# Band moments with quadratic coupling and the loss of mirror symmetry

## The model

A localised centre in a crystal has two non-degenerate electronic states, $g$ and $e$, coupled to one vibrational coordinate $Q$ with momentum $P$ and effective mass $M$. In the Born–Oppenheimer approximation each state has its own vibrational Hamiltonian, which we take to be harmonic:

$$H_g=\frac{P^2}{2M}+\tfrac12M\omega_g^2Q^2,\qquad H_e=\frac{P^2}{2M}+E_0+\tfrac12M\omega_e^2(Q-\Delta)^2. \tag{1}$$

The two minima are separated by $\Delta$ in position and by $E_0$ in energy. With $\beta=1/k_BT$, we abbreviate

$$a=\hbar\omega_g,\qquad b=\hbar\omega_e,\qquad c_g=\coth\frac{\beta a}{2},\qquad c_e=\coth\frac{\beta b}{2},$$

and define one Huang–Rhys factor for each well:

$$S_g=\frac{M\omega_g\Delta^2}{2\hbar},\qquad S_e=\frac{M\omega_e\Delta^2}{2\hbar}.$$

The vibrational states $|g,n\rangle$ and $|e,m\rangle$ have energies $E^g_n=a(n+\tfrac12)$ and $E^e_m=E_0+b(m+\tfrac12)$. The zero-phonon line, which joins the two lowest levels, lies at $E_{00}=E_0+\tfrac12(b-a)$.

We treat the light by the golden rule, with a transition dipole independent of $Q$ (the Condon approximation). The levels are sharp, and the vibration is in thermal equilibrium in the initial electronic state. By *band shape* we mean the spectrum normalised to unit area after the powers of the photon energy $E$ have been removed: the absorption cross-section is divided by $E$, and the photon emission rate per unit energy by $E^3$. For absorption,

$$I_{\rm abs}(E)=\sum_{n,m}p_n\,|\langle e,m|g,n\rangle|^2\,\delta\!\left(E-E^e_m+E^g_n\right),\qquad p_n=(1-e^{-\beta a})\,e^{-n\beta a}. \tag{2}$$

A bar denotes an average over all the lines of a band, taken on the whole real $E$ axis. The centroid is $\bar E$ and the variance is $\sigma^2=\overline{E^2}-\bar E^2$. The *static vertical energy* of absorption is the gap between the potentials at the initial minimum $Q=0$, namely $E_0+\tfrac12M\omega_e^2\Delta^2=E_0+S_eb$.

> **Predict.** Suppose the excited well is the softer one, $\omega_e<\omega_g$. Does the absorption centroid lie above or below the static vertical energy, and which way does it move on heating? Step 4 of Route 1 decides.

## Route 1: sum rules

### Step 1. Remove the final states

The $k$-th moment of (2) is

$$\overline{E^k}=\sum_np_n\sum_m|\langle e,m|g,n\rangle|^2\,(E^e_m-E^g_n)^k .$$

> **Predict.** Can the sum over $m$ be done without knowing a single overlap integral?

It can. The states $|e,m\rangle$ are a complete set of eigenstates of $H_e$, so the inner sum is the spectral expansion of $\langle g,n|(H_e-E^g_n)^k|g,n\rangle$. For $k=0$ this equals 1, which confirms the normalisation.

Define the gap operator $U=H_e-H_g$. The kinetic energies cancel, so $U$ is a function of $Q$. Since $H_g|g,n\rangle=E^g_n|g,n\rangle$,

$$(H_e-E^g_n)|g,n\rangle=U|g,n\rangle .$$

For $k=1$, multiply this by $\langle g,n|$. For $k=2$, take its squared norm, using the fact that $H_e-E^g_n$ is Hermitian. With $\langle\cdots\rangle=\sum_np_n\langle g,n|\cdots|g,n\rangle$, the results are

$$\bar E_{\rm abs}=\langle U\rangle,\qquad \sigma_{\rm abs}^2=\langle U^2\rangle-\langle U\rangle^2 . \tag{3}$$

### Step 2. Expand the gap

Subtracting the two potentials in (1) gives

$$U=E_0+S_eb-fQ+\eta Q^2,\qquad f=M\omega_e^2\Delta,\qquad \eta=\tfrac12M(\omega_e^2-\omega_g^2). \tag{4}$$

The term in $f$ is the linear coupling. The term in $\eta$ is the quadratic coupling, which vanishes when the frequencies are equal.

> **Predict.** Which coupling shifts the centroid? Does the variance contain a cross term in $f\eta$?

Each state $|g,n\rangle$ has definite parity about $Q=0$, so $\langle Q\rangle=\langle Q^3\rangle=0$. The linear coupling therefore drops out of the centroid, and the cross term $-2f\eta\,(\langle Q^3\rangle-\langle Q\rangle\langle Q^2\rangle)$ drops out of the variance:

$$\bar E_{\rm abs}=E_0+S_eb+\eta\langle Q^2\rangle,\qquad \sigma_{\rm abs}^2=f^2\langle Q^2\rangle+\eta^2\left(\langle Q^4\rangle-\langle Q^2\rangle^2\right). \tag{5}$$

### Step 3. Take the thermal averages

Write $Q=\ell\,(\hat d+\hat d^\dagger)$, where $\ell^2=\hbar/2M\omega_g$ and $\hat d$ lowers the quantum number of the ground-state oscillator. Dropping the label $g$ from the kets,

$$Q^2|n\rangle=\ell^2\left[\sqrt{n(n-1)}\,|n-2\rangle+(2n+1)|n\rangle+\sqrt{(n+1)(n+2)}\,|n+2\rangle\right].$$

The middle coefficient is the diagonal element of $Q^2$, and the squared norm of the whole vector is that of $Q^4$:

$$\langle n|Q^2|n\rangle=\ell^2(2n+1),\qquad \langle n|Q^4|n\rangle=\ell^4(6n^2+6n+3). \tag{6}$$

With $z=e^{-\beta a}$, the geometric series and its first two derivatives give

$$\langle n\rangle=\frac{z}{1-z},\qquad \langle n^2\rangle=\frac{z(1+z)}{(1-z)^2}=2\langle n\rangle^2+\langle n\rangle,\qquad 2\langle n\rangle+1=\frac{1+z}{1-z}=c_g .$$

> **Predict.** Insert these into (6). Does the ratio $\langle Q^4\rangle/\langle Q^2\rangle^2$ depend on temperature?

It does not. The average of $6n^2+6n+3$ is $12\langle n\rangle^2+12\langle n\rangle+3=3(2\langle n\rangle+1)^2$, so

$$\langle Q^2\rangle=\ell^2c_g,\qquad \langle Q^4\rangle=3\ell^4c_g^2 .$$

### Step 4. Assemble

The shift of the centroid in (5) is

$$\xi_{\rm abs}\equiv\eta\ell^2c_g=\frac{b^2-a^2}{4a}\,c_g .$$

The linear coupling contributes $f^2\ell^2c_g=\hbar M\omega_e^4\Delta^2c_g/2\omega_g=S_eb^3c_g/a$ to the variance. The quadratic coupling contributes $\eta^2(3-1)\ell^4c_g^2=2\xi_{\rm abs}^2$. In terms of the frequencies,

$$\boxed{\bar E_{\rm abs}=E_0+S_e\hbar\omega_e+\frac{\hbar}{4}\,\frac{\omega_e^2-\omega_g^2}{\omega_g}\coth\frac{\hbar\omega_g}{2k_BT}} \tag{7}$$

$$\boxed{\sigma_{\rm abs}^2=S_e(\hbar\omega_e)^2\,\frac{\omega_e}{\omega_g}\coth\frac{\hbar\omega_g}{2k_BT}+\frac{\hbar^2}{8}\,\frac{(\omega_e^2-\omega_g^2)^2}{\omega_g^2}\coth^2\frac{\hbar\omega_g}{2k_BT}} \tag{8}$$

This settles the first prediction. For $\omega_e<\omega_g$ the gap $U(Q)$ curves downwards, so a symmetric spread of $Q$ lowers its mean. The centroid lies below the static vertical energy even at $T=0$, where $c_g=1$, and it falls further as heating increases $c_g$.

## Route 2: a generating function

This route starts again from (2) and uses none of the results (3)–(8). It evaluates a transform of the whole band in closed form and then differentiates it.

### Step 1. Transform the band

Let $W=E-E_0=b(m+\tfrac12)-a(n+\tfrac12)$ be the vibrational energy gained in a transition. For $T>0$ and $0<\lambda<\beta$, define

$$G(\lambda)=\overline{e^{-\lambda W}} .$$

Put $\theta=\beta a/2$, so that $p_n=2\sinh\theta\;e^{-\beta a(n+1/2)}$. Let $\chi^g_n(Q)$ and $\chi^e_m(Q)$ be the real vibrational wavefunctions, and write each squared overlap as a double integral over $Q$ and $Q'$.

> **Predict.** The weight $e^{-\lambda W}$ is a product of a factor in $n$ and a factor in $m$. What becomes of the double sum?

It separates into one sum for each well:

$$G=2\sinh\theta\iint dQ\,dQ'\left[\sum_n\chi^g_n(Q)\chi^g_n(Q')\,e^{-(\beta-\lambda)a(n+1/2)}\right]\left[\sum_m\chi^e_m(Q)\chi^e_m(Q')\,e^{-\lambda b(m+1/2)}\right].$$

### Step 2. Sum with Mehler's formula

For an oscillator of mass $M$ and quantum $\varepsilon$ centred at the origin, and for $\tau>0$, Mehler's formula states that

$$\sum_n\chi_n(Q)\chi_n(Q')\,e^{-\tau\varepsilon(n+1/2)}=\sqrt{\frac{2\kappa\varepsilon}{\pi\sinh\tau\varepsilon}}\;\exp\left[-\kappa\varepsilon\left(x^2\tanh\frac{\tau\varepsilon}{2}+y^2\coth\frac{\tau\varepsilon}{2}\right)\right],$$

where $\kappa=M/4\hbar^2$, $x=Q+Q'$ and $y=Q-Q'$. The condition $0<\lambda<\beta$ makes it applicable to both sums. In the excited well the displacement replaces $x$ by $x-2\Delta$ and leaves $y$ unchanged.

Define

$$u=\theta-\frac{a\lambda}{2},\qquad v=\frac{b\lambda}{2},\qquad A=a\tanh u+b\tanh v,\qquad B=a\coth u+b\coth v .$$

Since $dQ\,dQ'=\tfrac12\,dx\,dy$,

$$G=\frac{2\kappa\sinh\theta}{\pi}\sqrt{\frac{ab}{\sinh2u\,\sinh2v}}\iint dx\,dy\;e^{-\kappa\left[ax^2\tanh u+b(x-2\Delta)^2\tanh v+By^2\right]} .$$

### Step 3. Do the Gaussian integrals

> **Predict.** Will $\Delta$ end up in the prefactor of $G$, in its exponent, or in both?

Completing the square in $x$ gives

$$ax^2\tanh u+b(x-2\Delta)^2\tanh v=A\left(x-\frac{2\Delta b\tanh v}{A}\right)^2+\frac{4\Delta^2ab\tanh u\tanh v}{A}.$$

The displacement moves the centre of the Gaussian without changing its width, so it appears in the exponent and leaves the prefactor alone. The two integrals supply the factor $\pi/(\kappa\sqrt{AB})$. The product that now stands under the square root is

$$\begin{aligned}AB\sinh2u\,\sinh2v&=4\,(a\sinh u\cosh v+b\cosh u\sinh v)(a\cosh u\sinh v+b\sinh u\cosh v)\\&=4ab\sinh^2(u+v)+(b-a)^2\sinh2u\,\sinh2v .\end{aligned}$$

Using $4\kappa\Delta^2b=2S_e$, we obtain

$$G=D^{-1/2}e^{-X},\qquad X=\frac{2S_e\,a\tanh v}{a+b\tanh v\coth u}, \tag{9}$$

$$D=\frac{1}{\sinh^2\theta}\left[\sinh^2(u+v)+\frac{(b-a)^2}{4ab}\sinh2u\,\sinh2v\right]. \tag{10}$$

As $\lambda\to0^+$, $X\to0$ and $D\to1$, so the band has unit area.

### Step 4. Read off the moments

Inside the interval $0<\lambda<\beta$, the $k$-th derivative of $G$ is $(-1)^k\,\overline{W^ke^{-\lambda W}}$. As $\lambda\to0^+$, the terms with $W>0$ converge monotonically, and those with $W<0$ are bounded in magnitude by their values at a fixed $\lambda$ in the interval. By the monotone and dominated convergence theorems, the one-sided derivatives at zero give the moments. These are finite because (9) and (10) are smooth there. Hence

$$\ln G=-\lambda\,\overline W+\tfrac12\lambda^2\sigma_{\rm abs}^2+O(\lambda^3). \tag{11}$$

In $X$, insert $\tanh v=b\lambda/2+O(\lambda^3)$ and $\coth u=c_g+O(\lambda)$:

$$X=S_eb\,\lambda-\frac{S_eb^3c_g}{2a}\,\lambda^2+O(\lambda^3).$$

In $D$, use $u+v=\theta+\tfrac12(b-a)\lambda$, together with $\sinh2\theta=2c_g\sinh^2\theta$ and $\cosh2\theta=(c_g^2+1)\sinh^2\theta$. Through second order, its two terms are

$$\frac{\sinh^2(u+v)}{\sinh^2\theta}=1+c_g(b-a)\lambda+\tfrac14(c_g^2+1)(b-a)^2\lambda^2,$$

$$\frac{(b-a)^2}{4ab}\,\frac{\sinh(2\theta-a\lambda)\sinh b\lambda}{\sinh^2\theta}=\frac{c_g(b-a)^2}{2a}\,\lambda-\tfrac14(c_g^2+1)(b-a)^2\lambda^2 .$$

> **Predict.** Add the two lines. If the terms in $\lambda^2$ cancel, how can $D$ still contribute to the variance?

They do cancel, and the linear terms combine to give

$$D=1+2\xi\lambda+O(\lambda^3),\qquad \xi=\frac{b^2-a^2}{4a}\,c_g .$$

The contribution to the variance comes from the logarithm, $-\tfrac12\ln D=-\xi\lambda+\xi^2\lambda^2+O(\lambda^3)$. Therefore

$$\ln G=-\lambda\,(S_eb+\xi)+\frac{\lambda^2}{2}\left(\frac{S_eb^3c_g}{a}+2\xi^2\right)+O(\lambda^3).$$

Comparison with (11) gives $\bar E_{\rm abs}=E_0+S_eb+\xi$ and $\sigma_{\rm abs}^2=S_eb^3c_g/a+2\xi^2$. These are (7) and (8), with $\xi=\xi_{\rm abs}$.

## Emission and mirror symmetry

In emission the vibration starts in thermal equilibrium in the excited well and ends in the ground well. The distribution of the vibrational energy gained, $W$, follows from that of absorption by exchanging $g$ and $e$. This exchange also reverses $\Delta$, which enters (9) as $\Delta^2$ and so has no effect.

> **Predict.** The exchange reverses the sign of $b^2-a^2$. Do the two bands move in opposite directions on heating?

They move in the same direction. Energy left in the vibration is added to an absorbed photon but subtracted from an emitted one, so emission has $E=E_0-W$, and this second change of sign undoes the first:

$$\bar E_{\rm em}=E_0-S_ga+\xi_{\rm em},\qquad \xi_{\rm em}=\frac{b^2-a^2}{4b}\,c_e, \tag{12}$$

$$\sigma_{\rm em}^2=\frac{S_ga^3}{b}\,c_e+2\xi_{\rm em}^2 . \tag{13}$$

Here $E_0-S_ga$ is the static vertical energy of emission. Put $r=b/a=\omega_e/\omega_g$. In the limit $k_BT\gg a,b$, the factors become $c_g\to2k_BT/a$ and $c_e\to2k_BT/b$. The slopes of the centroids then tend to $\tfrac12k_B(r^2-1)$ for absorption and $\tfrac12k_B(1-r^{-2})$ for emission, and both have the sign of $r-1$.

We call the bands *mirror images* if $I_{\rm em}(E)=I_{\rm abs}(2E_*-E)$ for some energy $E_*$. For $r=1$, the reflection $Q\to\Delta-Q$ interchanges the two wells, so both processes have the same distribution of $W$. The bands are then mirror images about $E_0=E_{00}$.

> **Predict.** For $r\ne1$, can some choice of temperature or displacement restore the symmetry?

A reflection preserves the variance, so mirror images need equal variances. Compare (8) and (13) term by term, using $S_e/S_g=r$ and writing $\rho=c_g/c_e$:

$$\frac{S_eb^3c_g}{a}=r^5\rho\;\frac{S_ga^3c_e}{b},\qquad 2\xi_{\rm abs}^2=r^2\rho^2\;2\xi_{\rm em}^2 . \tag{14}$$

The hyperbolic cotangent decreases for positive argument, so $r<1$ implies $\rho\le1$, and both factors in (14) are below 1. For $r>1$ both are above 1. The quadratic terms are non-zero in either case, even at $\Delta=0$, so the variances differ. **Unequal frequencies destroy mirror symmetry at every temperature and displacement, and the band that starts in the softer well has the larger variance.**

The centroids also lose their symmetry about the zero-phonon line. Adding (7) and (12) gives

$$\frac{\bar E_{\rm abs}+\bar E_{\rm em}}{2}-E_{00}=\frac{b-a}{2}\left[(a+b)\left(\frac{M\Delta^2}{2\hbar^2}+\frac{c_g}{4a}+\frac{c_e}{4b}\right)-1\right]. \tag{15}$$

Since $c_g,c_e\ge1$, the square bracket is at least $(a+b)^2/4ab-1=(b-a)^2/4ab$. The midpoint therefore lies below $E_{00}$ for $r<1$ and above it for $r>1$.

## A model vacancy centre in a gate oxide

Take a model vacancy centre in a crystalline gate oxide, with the assumed parameters $\hbar\omega_g$ = 50 meV, $\hbar\omega_e$ = 40 meV, $M$ = 16 amu, $\Delta$ = 0.3 Å and $E_0$ = 3.0 eV. All the values below are those of this model.

The Huang–Rhys factors are $S_g$ = 8.61 and $S_e$ = 6.89. The static vertical energies are 3.276 eV for absorption and 2.569 eV for emission, and the zero-phonon line is at 2.995 eV.

> **Predict.** Which band is wider, and which way do the centroids move on heating?

Equations (7), (8), (12) and (13) give:

| $T$ (K) | $\bar E_{\rm abs}$ (eV) | $\bar E_{\rm em}$ (eV) | $\sigma_{\rm abs}$ (meV) | $\sigma_{\rm em}$ (meV) |
|---|---|---|---|---|
| 0 | 3.2711 | 2.5638 | 94.1 | 164.2 |
| 300 | 3.2696 | 2.5607 | 109.0 | 204.0 |
| 600 | 3.2656 | 2.5541 | 140.9 | 271.1 |

Emission starts in the softer well and is the wider band, and both centroids fall on heating. At 300 K their midpoint lies 79.9 meV below the zero-phonon line, as given by (15).

The absorption and emission widths cross only at $\omega_e=\omega_g$, both at $T=0$ and at 600 K. The curves show the square roots of (8) and (13) as $\hbar\omega_e$ is varied, with $\hbar\omega_g$ = 50 meV, $M$ = 16 amu and $\Delta$ = 0.3 Å held fixed. Emission is the wider band to the left of the crossing, where the model centre lies, and absorption to the right, where the ground well is the softer one.

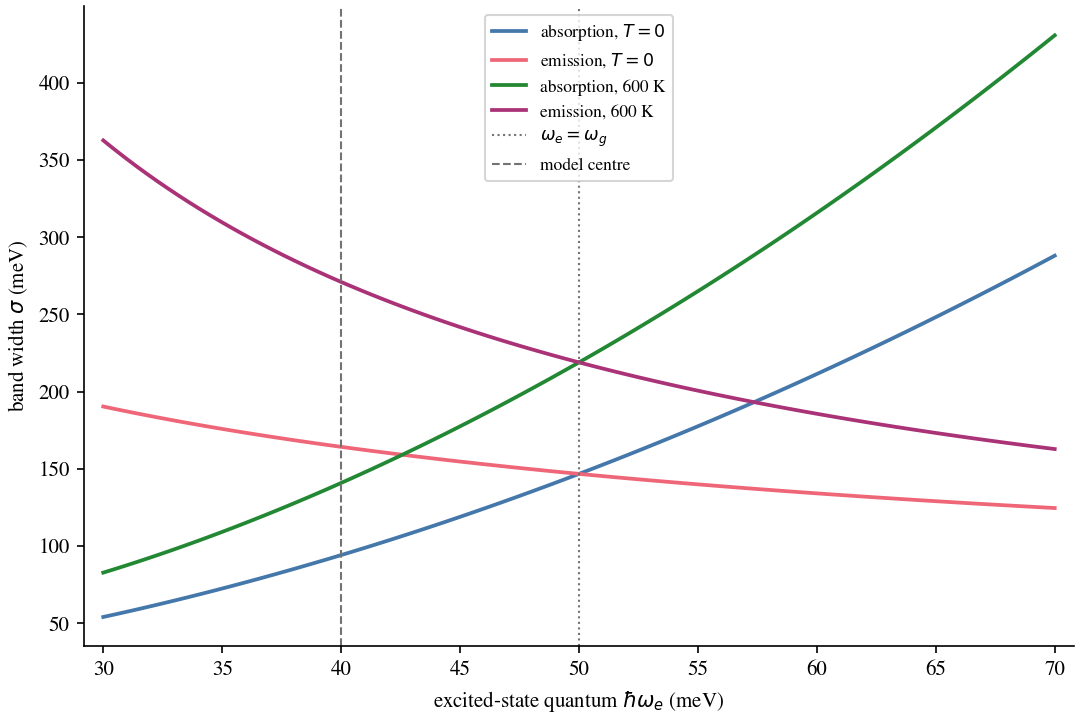

> **Predict.** Is the difference in width carried mainly by the quadratic-coupling terms in (8) and (13)?

It is not. At 300 K these terms make up 0.61% of the absorption variance and 0.36% of the emission variance. The linear terms by themselves give a width ratio $\sqrt{r^5\rho}$ = 0.5334, against the full ratio $\sigma_{\rm abs}/\sigma_{\rm em}$ = 0.5341. Of the factor $r^5\rho$, the part $r^4$ comes from the squared slopes of the gap at the two minima, and the part $r\rho$ from the mean-square amplitudes in the two initial wells.

## What each route assumes

**Both routes** start from (2). They share the Born–Oppenheimer separation for two non-degenerate states, one coordinate with the same mass in both, the golden rule with a constant dipole, sharp levels, and moments taken over every line. Neither expands in $\Delta$ or in $\omega_e-\omega_g$.

**Route 1** obtains the sum rules (3) from four premises: a complete set of final states, equal kinetic-energy operators, an initial mixture of eigenstates of $H_g$, and a finite $\langle U^2\rangle$. Equation (3) thus holds for anharmonic potentials that meet these conditions. The harmonic form enters at Step 2, and the Boltzmann weights at Step 3.

> **Predict.** Keep the harmonic wells but let the populations $p_n$ be non-thermal. Is it enough to replace $c_g$ by $2\langle n\rangle+1$?

It is enough for the centroid, which by (5) and (6) depends on the populations through $\langle n\rangle$. The variance acquires the further term $6\eta^2\ell^4\left(\langle n^2\rangle-2\langle n\rangle^2-\langle n\rangle\right)$, which vanishes for Boltzmann weights.

Route 1 also relies on each factor $H_e-E^g_n$ standing next to an initial state, where it can be replaced by $U$. In the third moment the middle factor does not, and it must be kept as $U+(H_g-E^g_n)$. Since $[U,[H_g,U]]=(\hbar^2/M)(dU/dQ)^2$,

$$\overline{E^3}=\langle U^3\rangle+\tfrac12\big\langle[U,[H_g,U]]\big\rangle=\langle U^3\rangle+\frac{\hbar^2}{2M}\left\langle\left(\frac{dU}{dQ}\right)^2\right\rangle .$$

The band therefore shares its centroid and variance with the distribution of the gap $U$, but for a non-constant gap it has a different third moment.

**Route 2** needs Boltzmann weights from its first step, to merge $p_n$ with $e^{-\lambda W}$. It needs both wells to be harmonic, to apply Mehler's formula twice. It works at $T>0$ with $0<\lambda<\beta$, reaches the moments through the one-sided limit $\lambda\to0^+$, and reaches $T=0$ as the limit $c_g\to1$. Under these premises, (9) and (10) determine every cumulant of $W$: the $k$-th is $(-1)^k\,d^k\ln G/d\lambda^k$ at $\lambda\to0^+$, and the first two give (7) and (8).